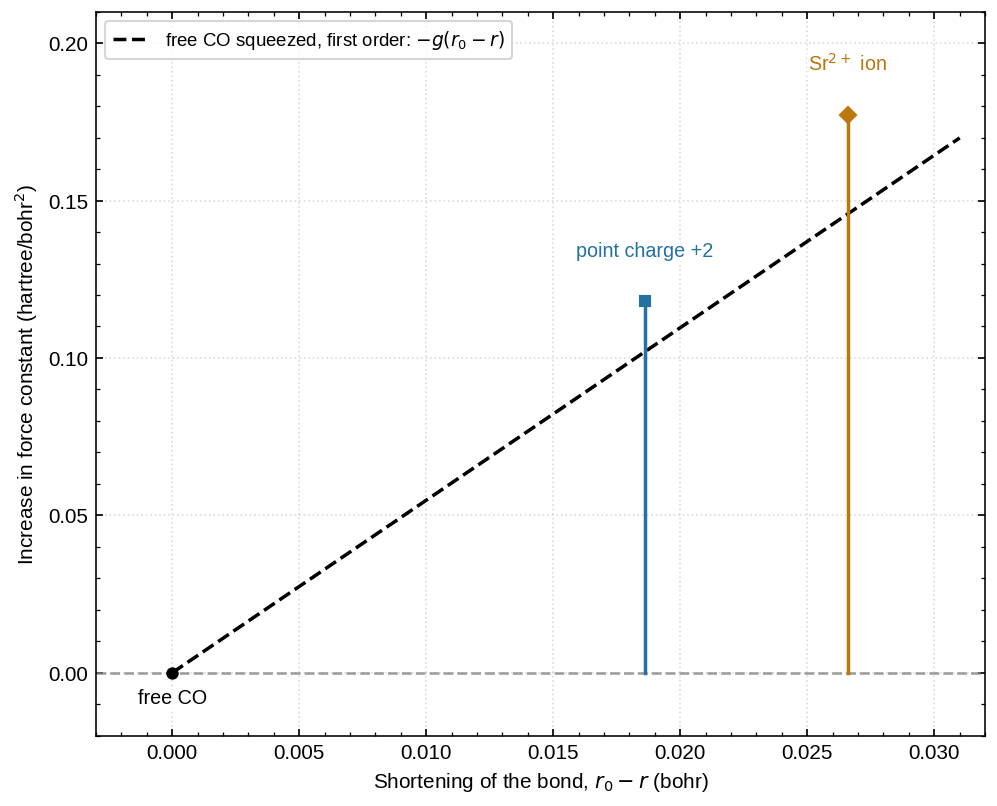

**Claim:** A cation at the carbon end stiffens CO only by shortening it, so the new bond length fixes the new force constant.

**Where the figure limits it:** Follow the orange stem past the dashed line. The line gives the stiffening of free CO squeezed to the same length, to first order; the piece of stem above it needs another source.

Part of that piece could be free CO's own curve bending upward. For a Morse oscillator, the next term is $\frac{7}{18}L^2/k_0$, where $L$ is the height of the line and $k_0$ the free force constant. With $L\approx0.146$ and $k_0=1.522$ hartree/bohr², this is about 0.005 hartree/bohr².

Read the orange gap and subtract this correction. The remainder estimates a quantity that isn't plotted: the curvature that the interaction with Sr²⁺ itself adds at the shortened bond length. It should come to roughly 15% of the whole stem. Shortening therefore dominates, but length alone does not set the stiffness.

These are Hartree–Fock results with the ion held at a fixed distance from CO's centre of mass; electron correlation could change the share considerably. The remainder also doesn't separate the ion's field from contact repulsion or donation.